\section*{Water-limited crack growth in a wafer under vacuum}

\subsection*{Problem}

A borosilicate wafer holds a straight-fronted mode I crack at constant $K=0.5\,\mathrm{MPa\,m^{1/2}}$. The chamber contains residual water, an ideal gas of molecular mass $m=18$ amu, at $p=10$ mPa and $T=300$ K. At distance $x$ behind the tip the full opening is
\begin{equation}
d(x)=\frac{8K}{E'}\sqrt{\frac{x}{2\pi}},\qquad E'=\frac{E}{1-\nu^2}.
\end{equation}
Water moves by Knudsen diffusion with $D=qd$, and the walls neither store nor consume it. Its number density is held at the chamber value $c_0$ at a fixed distance $x=L$ and at zero at the cutoff $x=x_0$, where it reacts. The crack advances by breaking $N$ bonds per unit area, using $n$ molecules per bond.

Assume the model parameters $E=60$ GPa, $\nu=0.2$, $N=5\,\mathrm{nm^{-2}}$, $n=1$, $L=100\,\mu\mathrm{m}$, $x_0=1$ nm and $q=0.5\,\bar u$, where $\bar u=\sqrt{8k_BT/(\pi m)}$ is the mean molecular speed.

(a) Derive the steady, supply-limited (plateau) velocity $v_p$, omitting the gas that fills the growing crack, and bound the effect of this omission.

(b) Evaluate $v_p$ and the bound.

(c) At what water pressure does growth at $v_p$ amount to $\Delta a=1\,\mu\mathrm{m}$ in $t=3600$ s?

\subsection*{Solution}

\textbf{(a)} Write the opening as
\begin{equation}
d^2=Ax,\qquad A=\frac{32K^2}{\pi E'^2},
\end{equation}
where $A$ is a length. By Fick's law the flow towards the tip, per unit length of front, is $Dd\,c'=qd^2c'$, with $c(x)$ the number density and $c'=\mathrm{d}c/\mathrm{d}x$.

For a profile travelling with the tip at velocity $v$, the time derivative at a fixed point of the glass is $v\,\mathrm{d}/\mathrm{d}x$. Conservation of molecules then gives $v(cd)'=(qd^2c')'$. At $x_0$, where $c=0$, the flow equals the consumption $nNv$, so one integration yields
\begin{equation}
qAx\,c'=v\,(nN+cd). \label{eq:balance}
\end{equation}
The term $cd$ represents the filling of the crack. Omitting it and integrating from $x_0$ gives
\begin{equation}
c(x)=\frac{nNv}{qA}\ln\frac{x}{x_0}.
\end{equation}
The condition $c(L)=c_0$ fixes the velocity:
\begin{equation}
\boxed{v_p=\frac{qAc_0}{nN\ln(L/x_0)}
=\frac{32\,q\,c_0K^2}{\pi E'^2\,nN\ln(L/x_0)}}
\end{equation}

In the full equation \eqref{eq:balance}, $c$ rises monotonically from zero, so $0\le cd\le c_0d(L)$. Dividing that equation by $qAx$ and integrating from $x_0$ to $L$ gives $v\le v_p\le v(1+\varepsilon)$, that is,
\begin{equation}
\frac{v_p}{1+\varepsilon}\le v\le v_p,\qquad
\varepsilon=\frac{c_0\,d(L)}{nN}.
\end{equation}

\textbf{(b)} The gas data give
\begin{equation}
\begin{aligned}
c_0&=\frac{p}{k_BT}=2.41 \times 10^{18}\,\mathrm{m^{-3}},\\
\bar u&=594\,\mathrm{m\,s^{-1}},\qquad q=297\,\mathrm{m\,s^{-1}}.
\end{aligned}
\end{equation}
For the crack, $E'=62.5$ GPa, $A=0.652$ nm and $\ln(L/x_0)=11.5$. The supply per unit length of front is
\begin{equation}
J=\frac{qAc_0}{\ln(L/x_0)}=4.06 \times 10^{10}\,\mathrm{m^{-1}\,s^{-1}},
\end{equation}
and the plateau velocity of the model is
\begin{equation}
v_p=\frac{J}{nN}
=\frac{ 4.06 \times 10^{10}\,\mathrm{m^{-1}\,s^{-1}} }{ 5.00 \times 10^{18}\,\mathrm{m^{-2}} }
=8.12\,\mathrm{nm\,s^{-1}}.
\end{equation}
With $d(L)=255$ nm, the fractional reduction of the velocity by filling is at most $\varepsilon=1.2 \times 10^{-7}$.

\textbf{(c)} At fixed $T$, $K$ and $L$, $v_p\propto c_0\propto p$. At the given pressure the crack advances by $v_pt=29.2\,\mu\mathrm{m}$, so the required pressure is
\begin{equation}
p^*=p\,\frac{\Delta a}{v_pt}=0.342\,\mathrm{mPa}.
\end{equation}
Since $v\le v_p$, any lower water pressure keeps the advance of the model crack below $\Delta a$.

The advance $v_pt$ in $t=3600$ s is plotted against the water pressure at $T=300$ K; the line for $K=0.5\,\mathrm{MPa\,m^{1/2}}$ and $L=100\,\mu\mathrm{m}$ reaches $\Delta a$ at $p^*$. Halving $K$ divides the advance by four and moves the crossing to $4p^*$. The assumed distance $L$ enters only through the logarithm, so shortening it to $1\,\mu\mathrm{m}$ raises the advance by a factor of just 1.7.

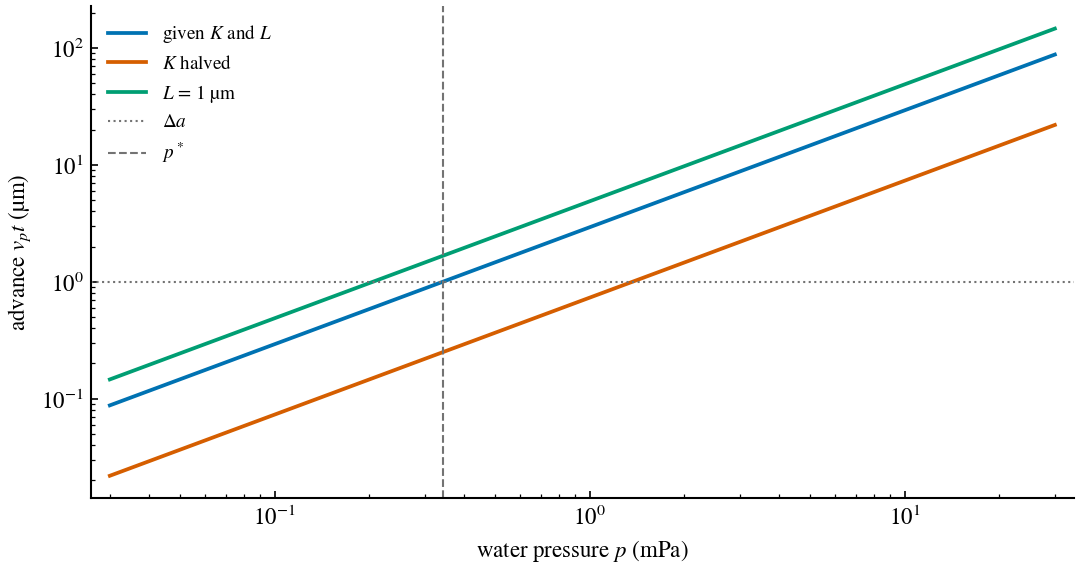

